Premises and conventions

A leak joins a vessel at absolute pressure p₁ to a space at total pressure p₂ < p₁. The outer space is evacuated or flushed with a foreign gas, so that the partial pressure of each tested gas is zero there. The composition in the vessel is held fixed. The gases are ideal, the flow is steady, and gas and walls share one temperature T. No gas is retained or consumed at the walls, and none alters the geometry of the leak.

The throughput Q is kT times the number of molecules that pass per unit time, k being the Boltzmann constant. By the ideal gas law it equals pressure times volume flow, and its unit is Pa m³/s. The symbol M is the mass of one molecule; in a ratio, molar masses give the same value. The dynamic viscosity η is taken to be independent of pressure.

A mixed leak here means a set of paths lying side by side between the same two spaces. Each path is either viscous or molecular in the sense of Problems 1 and 2, and it keeps its regime for all gases and pressures compared.

Problem 1. Beside the viscous term: why the pressures are squared

A straight circular tube has radius a and length L ≫ a. The mean free path is small against a, the flow is laminar, the gas does not slip at the wall, and its inertia is left out. Find the throughput, and separate the properties of the tube from those of the gas.

Solution. Let z run along the axis and let r be the distance from it. In each cross-section the viscous force on the axial flow u(r) balances the pressure force:

η (1/r) d/dr (r du/dr) = dp/dz.

The solution that is finite on the axis and vanishes at r = a is

u = −(a² − r²)(dp/dz)/(4η).

Integration over the cross-section with the weight 2πr dr gives the volume flow −[πa⁴/(8η)] dp/dz, which is the Hagen–Poiseuille law. This volume flow changes along the tube, because the gas expands as the pressure falls. The quantity that is the same in each cross-section is the number of molecules passing per unit time, and hence the throughput

Q = −[πa⁴/(8η)] p dp/dz.

The extra factor p produces the squares, since p dp/dz is half the derivative of p². Integration from z = 0 to z = L gives

Q_visc = C (p₁² − p₂²)/η, with C = πa⁴/(16L).   (1)

For several tubes side by side the constants C add. The geometry sits in C, and the gas enters through the factor 1/η.

Problem 2. Beside the molecular term: why the shape of the path cancels

A pore with entrance area S is so narrow that the molecules in it collide with the walls and not with each other. The walls re-emit them diffusely, by the cosine law. Find how the throughput depends on the gas.

Solution. In the vessel the number density is n = p₁/(kT). The velocity component u normal to the entrance has the Maxwell distribution √(M/(2πkT)) exp(−Mu²/(2kT)). Multiplying by nu and integrating over u > 0 gives the number of molecules that enter per unit area and time:

n √(kT/(2πM)).

A fraction W of them reaches the far end, and the rest return. A molecule flies straight from wall to wall, so its route is fixed by its directions at entry and after each re-emission. These directions follow the cosine law whatever the mass and the speed. A slow molecule therefore takes longer than a fast one but has the same chance W of getting through: W is a property of the geometry.

No tested gas enters from outside, where its partial pressure is zero. A foreign gas moving the other way has no effect, because the molecules do not meet in the pore. Multiplying the transmitted number by kT gives

Q_mol = D p₁/√M, with D = WS √(kT/(2π)).   (2)

For several pores side by side the constants D add. At fixed temperature D is the same for all gases, so W need not be known to convert between them.

Problem 3. Beside the conversion formula: where the weights come from

A fraction v of the throughput of a pure gas A through a mixed leak is viscous. Find the throughput of a pure gas B at the same p₁, p₂ and T. Show that the two pure regimes bound the conversion factor.

Solution. The numbers of molecules carried by parallel paths add, so (1) and (2) give for either gas

Q = C (p₁² − p₂²)/η + D p₁/√M.   (3)

For gas A the first term is vQ_A and the second is (1 − v)Q_A. Changing to gas B leaves C, D and the pressures as they are. It multiplies the first term by R_v and the second by R_m, where

R_v = η_A/η_B and R_m = √(M_A/M_B).

Thus Q_B = R_v vQ_A + R_m (1 − v)Q_A, and the conversion factor K = Q_B/Q_A is

K = v η_A/η_B + (1 − v) √(M_A/M_B).   (4)

The distances of K from the two pure values are K − R_m = v(R_v − R_m) and R_v − K = (1 − v)(R_v − R_m). Their product is v(1 − v)(R_v − R_m)², which cannot be negative for 0 ≤ v ≤ 1. Hence

min(R_v, R_m) ≤ K ≤ max(R_v, R_m).   (5)

Which regime gives the upper bound depends on the pair of gases. The inequality R_v > R_m is equivalent to η_A/√M_A > η_B/√M_B. When it holds, the viscous conversion gives the upper bound; when it is reversed, the molecular conversion does.

Problem 4. Beside the letter v: whose fraction it is

Find the viscous fraction v_B of gas B in the same leak. Check that converting from A to B and back returns Q_A, and find the result of using v in both directions.

Solution. The viscous part of Q_B is R_v vQ_A and the whole is KQ_A, so

v_B = vR_v/K and 1 − v_B = (1 − v)R_m/K.   (6)

The viscous fraction thus belongs to the leak and the gas together. For the way back, (4) is applied with the gases exchanged and with the weight v_B:

v_B/R_v + (1 − v_B)/R_m = v/K + (1 − v)/K = 1/K.

The round trip returns Q_A. If v is kept for the way back, the round trip multiplies Q_A by

[vR_v + (1 − v)R_m] [v/R_v + (1 − v)/R_m] = 1 + v(1 − v)(R_v − R_m)²/(R_v R_m).

This exceeds 1 whenever 0 < v < 1 and R_v ≠ R_m. The weight in (4) must therefore be the viscous fraction of the gas from which the conversion starts.

Problem 5. Beside the word "mixed": paths in series

For this problem alone, let a viscous tube lead into a small chamber at pressure p_j, and let a molecular pore lead from that chamber into vacuum. Find the conversion factor between two pure gases, and decide whether (5) still holds.

Solution. The whole throughput passes both sections, so it cannot be divided into a viscous and a molecular share. Equation (1) gives p₁² − p_j² = Qη/C, and (2) gives p_j = Q√M/D. Eliminating p_j leaves

p₁² = Qη/C + Q²M/D².

Let w = 1 − p_j²/p₁² be the share of the first term for gas A. For gas B put Q_B = KQ_A, η_B = η_A/R_v and M_B = M_A/R_m². Division by p₁² then gives

wK/R_v + (1 − w)K²/R_m² = 1.

This quadratic equation takes the place of (4). Its left side rises with K for K > 0. When K is the smaller of R_v and R_m, neither K/R_v nor K/R_m exceeds 1, so the left side is at most 1. When K is the larger, neither ratio is below 1, so the left side is at least 1. The positive root lies between the two. The bounds (5) therefore hold for this series leak too, while the linear formula (4) rests on the parallel arrangement.

Problem 6. Beside "if v is known": how two readings give it

A mixed leak passes the throughput Q at the vessel pressure p₁. With the same gas and the same p₂ and T, it passes Q′ at a lower vessel pressure p₁′ > p₂. Find the viscous fraction v at p₁ without knowing the geometry.

Solution. By (3), lowering the pressure multiplies the viscous term by s_v and the molecular term by s_m, where

s_v = (p₁′² − p₂²)/(p₁² − p₂²) and s_m = p₁′/p₁.

The ratio of the readings, f = Q′/Q, is then f = v s_v + (1 − v)s_m. Solving for v gives

v = (s_m − f)/(s_m − s_v).   (7)

The denominator is positive, because

s_m − s_v = (p₁ − p₁′)(p₁p₁′ + p₂²)/[p₁(p₁² − p₂²)].

Readings that agree with (3) must consequently satisfy s_v ≤ f ≤ s_m. At the lower pressure the viscous fraction is

v′ = v s_v/f,   (8)

which is smaller than v for 0 < v < 1. Since v changes with pressure, a factor obtained from (4) belongs to the pressures at which v was determined.

Problem 7. Beside the mass M_A: which mass a mixture has

The vessel holds forming gas, a mixture of hydrogen at mole fraction x and nitrogen at mole fraction 1 − x, with 0 < x < 1. The molecular masses are M_H for H₂ and M_N for N₂, with M_H < M_N. The viscous paths carry the mixture as one fluid of viscosity η_F and of the vessel's composition; diffusion along them is left out. Find the hydrogen throughput q, the total throughput Q_F, and the hydrogen fraction in the molecular stream.

Solution. In the viscous paths hydrogen makes up the fraction x of a flow governed by η_F. In the molecular paths the two species do not meet, so each obeys (2) with its own mass and its own partial pressure. For hydrogen that pressure is xp₁, and

q = x [C (p₁² − p₂²)/η_F + D p₁/√M_H].   (9)

The nitrogen throughput has the same form, with 1 − x for x and M_N for M_H. Adding the two gives

Q_F = C (p₁² − p₂²)/η_F + D p₁/√M_eff,

where

1/√M_eff = x/√M_H + (1 − x)/√M_N.   (10)

The total throughput has the form (3), so the mixture may serve as gas A in (4) if it is given the viscosity η_F and the mass M_eff. This mass differs from the mean molecular mass M_av = xM_H + (1 − x)M_N. The function 1/√M is strictly convex, so Jensen's inequality gives 1/√M_eff > 1/√M_av, that is, M_eff < M_av.

The hydrogen fraction y of the molecular stream is the first term of (10) divided by the sum:

y = x √(M_eff/M_H).   (11)

By (10), M_eff lies between M_H and M_N, and therefore y > x. The molecular stream is richer in hydrogen than the vessel.

Problem 8. Beside the detector reading: what is being converted

A detector collects all the escaping gas and reports the hydrogen throughput q. Let v_H be the viscous fraction of q. Find the factor that converts q into the throughput of a pure gas B at the same total pressures and temperature, and relate q to Q_F.

Solution. By (9), q/x has the form (3) for a gas with the viscosity of the mixture and the mass of hydrogen. Division by x leaves the viscous fraction unchanged. Equation (4) can thus be applied to q/x, and the factor K_H = Q_B/q is

K_H = (1/x) [v_H η_F/η_B + (1 − v_H) √(M_H/M_B)].   (12)

By (5) it lies between the molecular value (1/x)√(M_H/M_B) and the viscous value (1/x)η_F/η_B. The two terms of (9) depend on pressure as those of (3) do, so (7), applied to two hydrogen readings, yields v_H.

The viscous stream carries the hydrogen throughput v_H q at mole fraction x. The molecular stream carries (1 − v_H)q at mole fraction y. The total throughput and its viscous fraction v_F are therefore

Q_F = q [v_H/x + (1 − v_H)/y] and v_F = v_H q/(xQ_F).   (13)

Since y > x, the quotient q/x overstates Q_F whenever part of the flow is molecular.

Problem 9. From a forming-gas test to an ammonia leak

A gas line is tested at 293 K with 5 percent hydrogen in nitrogen, by mole. The outside is flushed with a foreign gas at 100 kPa. The readings of this exercise are q = 1.0 × 10⁻⁵ Pa m³/s at p₁ = 400 kPa and q′ = 3.2 × 10⁻⁶ Pa m³/s at p₁′ = 200 kPa. In service the line holds pure ammonia, gas B, at the same p₁, p₂ and T.

The molecular masses are 2.016 amu for H₂, 28.013 amu for N₂ and 17.031 amu for NH₃. Both the test gas and the ammonia are treated as model gases that obey the premises above, with assumed viscosities η_F = 1.8 × 10⁻⁵ Pa s and η_B = 1.0 × 10⁻⁵ Pa s. The results are those of this model.

(a) Bound the ammonia throughput from the first reading alone. (b) Determine it from both readings. (c) Check the result through the total throughput of the mixture. (d) Find the effect of putting M_av in place of M_H in (12). (e) Find the factor for service at p₁′.

Solution. (a) The two ratios in (12) are η_F/η_B = 1.80 and √(M_H/M_B) = 0.344. After division by x they bound the factor:

6.88 ≤ K_H ≤ 36.

The ammonia throughput lies between 6.88 × 10⁻⁵ and 3.60 × 10⁻⁴ Pa m³/s. For these model gases the viscous conversion gives the upper bound.

(b) The pressures give s_v = 0.200 and s_m = 0.500. The ratio of the readings, f = 0.320, lies between them, as Problem 6 requires. Equation (7) gives v_H = 0.600, and (12) gives

K_H = 24.4 and Q_B = 2.44 × 10⁻⁴ Pa m³/s.

The number of molecules escaping per unit time is Q_B/(kT), so the mass flow is Q_B M_B/(kT) = 1.70 × 10⁻⁹ kg/s. Equation (6), with v = v_H and K = xK_H, shows that the viscous fraction of the ammonia flow is 0.887, larger than that of the hydrogen flow.

(c) Equations (10) and (11) give M_eff = 21.7 amu and a hydrogen content of 16.4 percent in the molecular stream. From (13), Q_F = 1.44 × 10⁻⁴ Pa m³/s and v_F = 0.831. With the whole mixture as gas A, (4) reads

Q_B/Q_F = v_F η_F/η_B + (1 − v_F) √(M_eff/M_B) = 1.69.

This gives Q_B = 2.44 × 10⁻⁴ Pa m³/s, in agreement with (b). The weight v_H goes with the mass M_H, and the weight v_F goes with the mass M_eff.

(d) The mean mass is M_av = 26.7 amu. Put into (12), it gives the factor 31.6, which is too large by 30 percent. It also moves the supposed lower bound to 25.0, above the correct factor 24.4, so that the resulting interval misses the answer. The substitution assigns the hydrogen in the pores the speed of a heavier molecule, and so understates its molecular flow relative to that of ammonia.

(e) At 200 kPa, (8) gives a viscous fraction of 0.375 for the hydrogen flow. Equation (12) then gives the factor 17.8, and the reading q′ converts to an ammonia throughput of 5.70 × 10⁻⁵ Pa m³/s. Lowering the pressure has moved the factor from 24.4 toward the molecular bound, and both factors lie within the same interval from 6.88 to 36.

The factor K_H climbs from the molecular bound toward the viscous one as the vessel pressure rises above p₂, where the viscous flow vanishes. It is plotted for the leak fixed by the two readings, with 5 percent hydrogen, p₂ = 100 kPa and T = 293 K, and the points mark the results of (b) and (e). The curve with M_av in place of M_H starts at 25.0 instead of 6.88 and lies too high throughout, most of all at low pressure, where the pores carry most of the hydrogen.

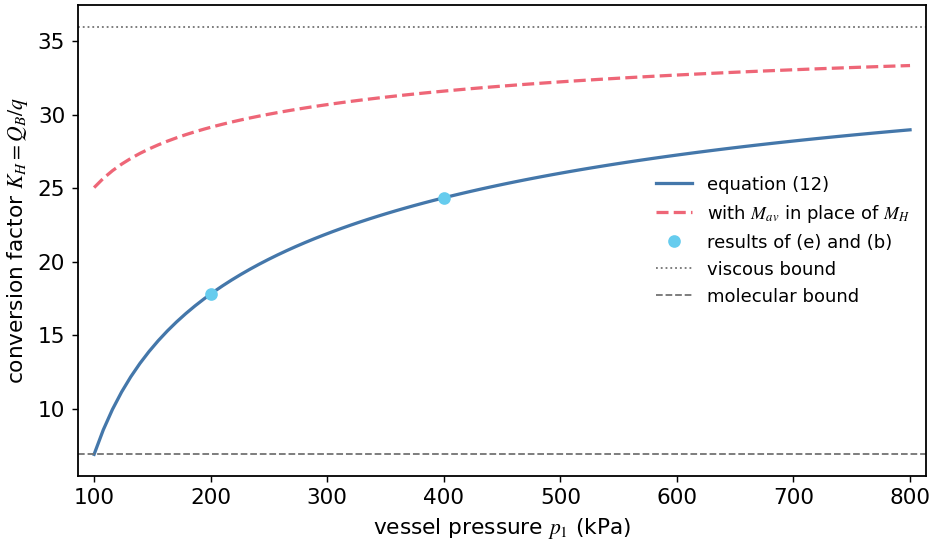

